\section*{Heater off: how fast does the wafer cool?}

\textbf{Lecturer:} A wafer in a growth chamber is held at $T_0=650$~K by radiation absorbed on its back face. I cut the heater and time the fall to $T_e=500$~K. Call that time $t_e$. Then I change one condition and repeat. For each change, tell me the sign and size of the shift in $t_e$, and in the time constant $\tau$ with which small disturbances die out while the heater is on. Reason first, calculate second.

\textbf{Student:} Which wafer?

\textbf{Lecturer:} A model of an InSb wafer with thickness $d=0.5$~mm. Its heat capacity per volume is assumed to be $\rho c=1.2$~J/(cm$^3$\,K). The total hemispherical emissivities are assumed to be $\varepsilon_f=0.5$ on the front and $\varepsilon_b=0.7$ on the back. None of these depends on temperature. The seconds we find belong to this model.

\textbf{Student:} And the rest of the premises?

\textbf{Lecturer:} The temperature $T$ is uniform within the wafer. Heat leaves as radiation from the two faces, and none of that radiation comes back. The absorbed flux $q$, in watts per unit wafer area, does not depend on $T$. The surroundings are cold, meaning that we set their radiation to zero until I say otherwise. When the heater is cut, $q$ drops to zero at once.

\subsection*{The two results}

\textbf{Student:} Then I balance energy per unit area. The stored heat changes by what comes in minus what two faces emit:
\begin{equation}
C\,\frac{dT}{dt}=q-\sigma\varepsilon T^4,\qquad C=\rho c d,\qquad \varepsilon=\varepsilon_f+\varepsilon_b ,
\label{balance}
\end{equation}
with $\sigma$ the Stefan--Boltzmann constant.

\textbf{Lecturer:} Good. Note that $\varepsilon$ is a sum over two faces, so it may exceed 1. Now cut the heater.

\textbf{Student:} With $q=0$ I separate the variables, $-dT/T^4=(\sigma\varepsilon/C)\,dt$, and integrate from $T_0$ at $t=0$:
\begin{equation}
\frac{1}{T^3}-\frac{1}{T_0^3}=\frac{3\sigma(\varepsilon_f+\varepsilon_b)\,t}{\rho c d}.
\label{cool}
\end{equation}

\textbf{Lecturer:} Now leave the heater on. The steady temperature $T_1$ satisfies $\sigma\varepsilon T_1^4=q$. Put $T=T_1+\theta$ into (\ref{balance}) and keep the first order in $\theta$.

\textbf{Student:} The constant terms cancel, and $T^4$ contributes $4T_1^3\theta$. So
\begin{equation}
C\,\frac{d\theta}{dt}=-4\sigma\varepsilon T_1^3\,\theta,\qquad
\tau=\frac{\rho c d}{4\sigma(\varepsilon_f+\varepsilon_b)T_1^3}.
\label{tau}
\end{equation}
At 650~K this gives $\tau=8.03$~s. But then why bother with (\ref{cool})? With the heater off the steady temperature is zero, so the whole of $T$ is the deviation. I would write $T=T_0e^{-t/\tau}$ and get $t_e=\tau\ln(T_0/T_e)=2.11$~s.

\textbf{Lecturer:} What did you assume about $\theta$ when you dropped its higher powers?

\textbf{Student:} That it is small compared with $T_1$. And here $T_1$ is zero. So the exponential has lost its premise.

\textbf{Lecturer:} Write (\ref{cool}) in terms of $\tau$ taken at $T_0$, and compare the starting slopes.

\textbf{Student:} Since $\sigma\varepsilon T_0^3/C=1/(4\tau)$,
\begin{equation}
T(t)=T_0\left(1+\frac{3t}{4\tau}\right)^{-1/3},\qquad
t_e=\frac{4\tau}{3}\left[\left(\frac{T_0}{T_e}\right)^3-1\right].
\label{scaled}
\end{equation}
The starting slope is $-T_0/(4\tau)$, or 20.2~K/s downwards. My exponential starts four times as steeply. From (\ref{scaled}) the fall to 500~K takes $t_e=12.8$~s, and after one $\tau$ the wafer is still at 539~K.

How far does my exponential stray from the full cooling law? The plot shows both for the wafer with $d=0.5$~mm and $\varepsilon=1.2$, starting at 650~K in cold surroundings. The exponential drops below the full law at once and crosses the line at $T_e=500$~K after 2.11~s, while the full law flattens and gets there only after 12.8~s.

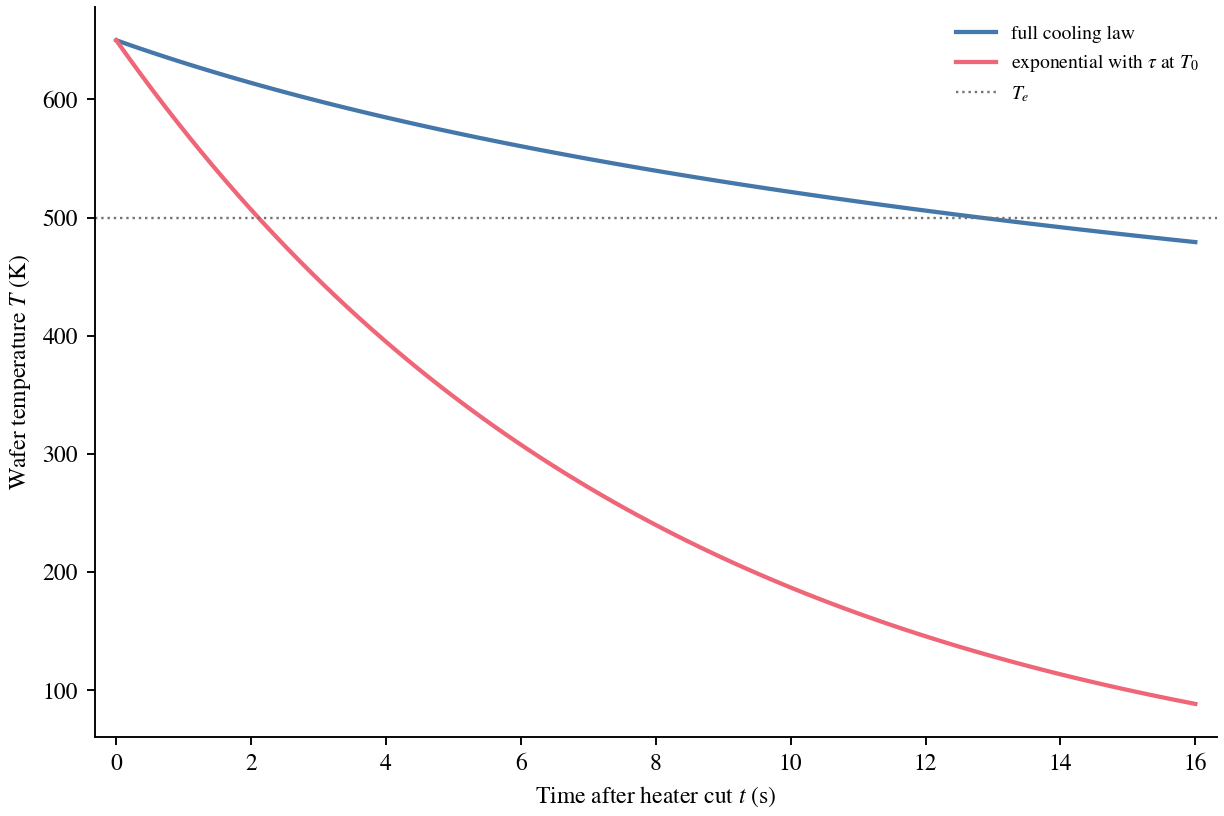

\textbf{Lecturer:} Those are our reference values. Now the changes, each made from this reference.

\subsection*{Change 1: a thicker wafer}

\textbf{Lecturer:} The thickness becomes 0.65~mm. The heater flux stays as it was.

\textbf{Student:} More heat is stored behind the same two faces. Both times go up. But if it stores more heat, should it not also run hotter before the cut?

\textbf{Lecturer:} Where is $d$ in $\sigma\varepsilon T_1^4=q$?

\textbf{Student:} Nowhere. The steady state balances fluxes, and $d$ sits in the storage term, which vanishes there. So the starting temperature stays at 650~K. Both $\tau$ and $t_e$ are proportional to $d$, so I predict a rise by the factor $0.65/0.5$, which is 30\,\%.

\textbf{Lecturer:} Calculate.

\textbf{Student:} From (\ref{tau}), $\tau=10.4$~s. From (\ref{cool}), $t_e=16.7$~s. Both are up by the predicted factor.

\subsection*{Change 2: a less emissive front face}

\textbf{Lecturer:} Back to the first thickness. A layer on the front lowers $\varepsilon_f$ to an assumed 0.3. In the model it adds no heat capacity. The flux absorbed on the back is unchanged.

\textbf{Student:} The sum $\varepsilon$ falls from 1.2 to 1.0. It stands in the denominator of $\tau$, so $\tau$ rises by 20\,\%. The same goes for $t_e$. This is the thickness case again.

\textbf{Lecturer:} At which temperature did you evaluate $\tau$?

\textbf{Student:} At 650~K. Oh. This time the steady temperature does move. The same flux must leave through weaker emitters, so the wafer heats up until it does:
\begin{equation}
T_1'=T_0\left(\frac{\varepsilon}{\varepsilon'}\right)^{1/4}.
\label{shift}
\end{equation}
A hotter wafer has a shorter $\tau$. The two effects oppose each other. Which one wins?

\textbf{Lecturer:} Eliminate $\varepsilon$ from (\ref{tau}) with the steady balance.

\textbf{Student:} I replace $\sigma\varepsilon T_1^3$ by $q/T_1$:
\begin{equation}
\tau=\frac{C\,T_1}{4q}.
\label{tauq}
\end{equation}
At fixed flux and fixed $C$, the time constant is proportional to the steady temperature. So it still rises, but by the fourth root of $\varepsilon/\varepsilon'$. That is 4.66\,\%, not 20\,\%.

\textbf{Lecturer:} And $t_e$?

\textbf{Student:} There the two effects add. The wafer starts hotter, and it loses heat more slowly at each temperature on the way down. So $t_e$ rises by more than 20\,\%.

\textbf{Lecturer:} Now the numbers.

\textbf{Student:} Equation (\ref{shift}) puts the wafer at 680~K before the cut. Then $\tau=8.40$~s. The cooling time is $t_e=17.0$~s, up by 32.8\,\%. Of this time, 1.64~s is spent on the way down to 650~K, and 15.4~s on the rest.

\subsection*{Change 3: a hotter start}

\textbf{Lecturer:} Restore the front face. Raise the heater flux until the wafer sits at 690~K, then cut it. The finish line stays at 500~K.

\textbf{Student:} Emission grows as $T^4$, so the hotter wafer cools faster. It gets to 500~K sooner.

\textbf{Lecturer:} Which temperatures does it pass on the way?

\textbf{Student:} All of those between 690 and 500~K, including 650~K. And from there on it does what the reference wafer did, because (\ref{balance}) with $q=0$ gives the rate from the present $T$ alone. So $t_e$ gets longer, by the time needed to fall from 690 to 650~K. I concede the sign. But I insist that the hotter wafer is faster in some sense.

\textbf{Lecturer:} In two senses. One is $\tau$. Estimate its change.

\textbf{Student:} It goes as $T_1^{-3}$. The temperature rises by 6.15\,\%, so to first order $\tau$ falls by three times that, 18.5\,\%. The curve $x^{-3}$ lies above its tangent, so the true fall is smaller.

\textbf{Lecturer:} The other sense is an equal drop in kelvins. Let both wafers fall by $T_0-T_e=150$~K.

\textbf{Student:} Then the hotter one is ahead of the other in temperature at every stage of the drop, radiates more at every stage, and finishes first. Calculating: $\tau=6.71$~s, a fall of 16.4\,\%. The time to 500~K is $t_e=14.6$~s, longer by 1.76~s. The equal drop takes 9.72~s, against 12.8~s for the reference.

\textbf{Lecturer:} Could I make $t_e$ as long as I like by starting hot enough?

\textbf{Student:} Within the model, no. In (\ref{cool}) the term $1/T_0^3$ is subtracted from $1/T_e^3$, and it is positive. So
\begin{equation}
t_e<\frac{\rho c d}{3\sigma(\varepsilon_f+\varepsilon_b)T_e^3},
\end{equation}
which is 23.5~s here, whatever the starting temperature.

\subsection*{Change 4: warm walls}

\textbf{Lecturer:} Back to 650~K. Now the surroundings are at $T_s=300$~K. They irradiate both faces like a black enclosure, the heater flux adds to that, and each face absorbs the wall radiation with an absorptivity equal to its emissivity. I trim the heater so that the steady state stays at 650~K.

\textbf{Student:} The wafer now gets some heat back. Its net loss is smaller, so everything slows down. Both $\tau$ and $t_e$ rise.

\textbf{Lecturer:} The absorbed wall flux is $\sigma\varepsilon T_s^4$. Differentiate it with respect to the wafer temperature.

\textbf{Student:} Zero. It joins the constant part of the balance. A deviation $\theta$ changes the emission and nothing else, so $\tau$ depends on $T_1$ as before, and $T_1$ has not moved. Then $\tau$ stays at 8.03~s. But (\ref{tauq}) says $\tau=CT_1/(4q)$, and you have just turned the heater down!

\textbf{Lecturer:} What is $q$ in that formula?

\textbf{Student:} The whole absorbed flux, walls included. The heater's share went down by the fraction $(T_s/T_0)^4$, or 4.54\,\%, and the walls supply precisely that. So $q$ is the same. All right, $\tau$ is unchanged. Does $t_e$ at least go up?

\textbf{Lecturer:} Yes. Bound it before you integrate.

\textbf{Student:} With the heater off,
\begin{equation}
C\,\frac{dT}{dt}=-\sigma\varepsilon\,(T^4-T_s^4).
\label{warm}
\end{equation}
At each temperature the cooling is slower than with cold walls by the factor $1-(T_s/T)^4$. The time spent there is stretched by the inverse, which grows from 1.048 at the start to 1.149 at the end. The total must be stretched by a factor between these two.

\textbf{Lecturer:} Now integrate. Use
\begin{equation}
\frac{4}{x^4-1}=\frac{2}{x^2-1}-\frac{2}{x^2+1}.
\end{equation}

\textbf{Student:} With $x=T/T_s$ I get
\begin{equation}
t_e=\frac{C}{4\sigma\varepsilon T_s^3}\left[G\!\left(\frac{T_0}{T_s}\right)-G\!\left(\frac{T_e}{T_s}\right)\right],\qquad
G(x)=\ln\frac{x-1}{x+1}-2\arctan x .
\end{equation}
That gives $t_e=14.0$~s. The stretch factor is 1.095, inside my bounds.

\subsection*{Change 5: a little more heater flux}

\textbf{Lecturer:} Cold walls again. Leave the heater on and raise the absorbed flux by 2\,\%. What does the wafer do?

\textbf{Student:} Temperature follows heat, so it goes up by 2\,\%, or 13~K.

\textbf{Lecturer:} The emitted flux must rise by 2\,\%. How does it depend on $T$?

\textbf{Student:} As the fourth power. So the temperature rises by a quarter of that fraction, about 3.25~K. The wafer approaches the new level with $\tau$. And since the new level is hotter, $\tau$ there is shorter than the reference by three quarters of 2\,\%, to first order.

\textbf{Lecturer:} Calculate without the expansion.

\textbf{Student:} The new level is $T_0(1+0.02)^{1/4}=653.2$~K, a rise of 3.23~K. The time constant at that level is 7.91~s. After one time constant the linear law leaves a gap of 1.19~K.

\textbf{Lecturer:} Check the linear law itself. How long does the full balance take to close the gap to $1/e$ of its first value?

\textbf{Student:} I integrate (\ref{balance}) with $u=T/T_2$, where $T_2$ is the new level and $u_0=T_0/T_2$:
\begin{equation}
t_{1/e}=\frac{C}{\sigma\varepsilon T_2^3}\int_{u_0}^{\,1-(1-u_0)/e}\frac{du}{1-u^4}.
\end{equation}
This gives 7.95~s, a little longer than 7.91~s. That makes sense. Below $T_2$ the curve $T^4$ lies above its tangent at $T_2$, so the surplus of heating over emission is smaller than the linear law says.

\textbf{Lecturer:} And if I cut the heater from this new level?

\textbf{Student:} The wafer first has to lose the extra 3.23~K. At the reference slope of 20.2~K/s that adds about 0.16~s. Equation (\ref{cool}) gives $t_e=12.97$~s, against 12.81~s before.

\subsection*{All changes side by side}

\textbf{Lecturer:} Collect them, with the steady temperature before the cut in the second column.

\begin{center}
\begin{tabular}{lrrr}
Case & $T_1$ (K) & $\tau$ (s) & $t_e$ (s)\\
\hline
Reference & 650.0 & 8.03 & 12.81\\
Thicker wafer & 650.0 & 10.44 & 16.65\\
Less emissive front, same flux & 680.3 & 8.40 & 17.01\\
Hotter start & 690.0 & 6.71 & 14.57\\
Warm walls, heater trimmed & 650.0 & 8.03 & 14.02\\
Slightly more flux & 653.2 & 7.91 & 12.97\\
\end{tabular}
\end{center}

\textbf{Student:} One last objection. Suppose I see a cooling curve that starts at 650~K with cold walls and runs slow by the factor $0.65/0.5$. Is the wafer too thick, or are its faces too weakly emitting? Equation (\ref{cool}) contains $d$ and $\varepsilon$ through the ratio $d/\varepsilon$.

\textbf{Lecturer:} So the curve alone cannot tell you, if both are unknown. Which measurement can?

\textbf{Student:} The steady temperature at the reference flux. It contains $\varepsilon$ but not $d$. A thicker wafer would sit at 650~K. A wafer of the first thickness with $\varepsilon$ lowered by that factor would sit at 694~K.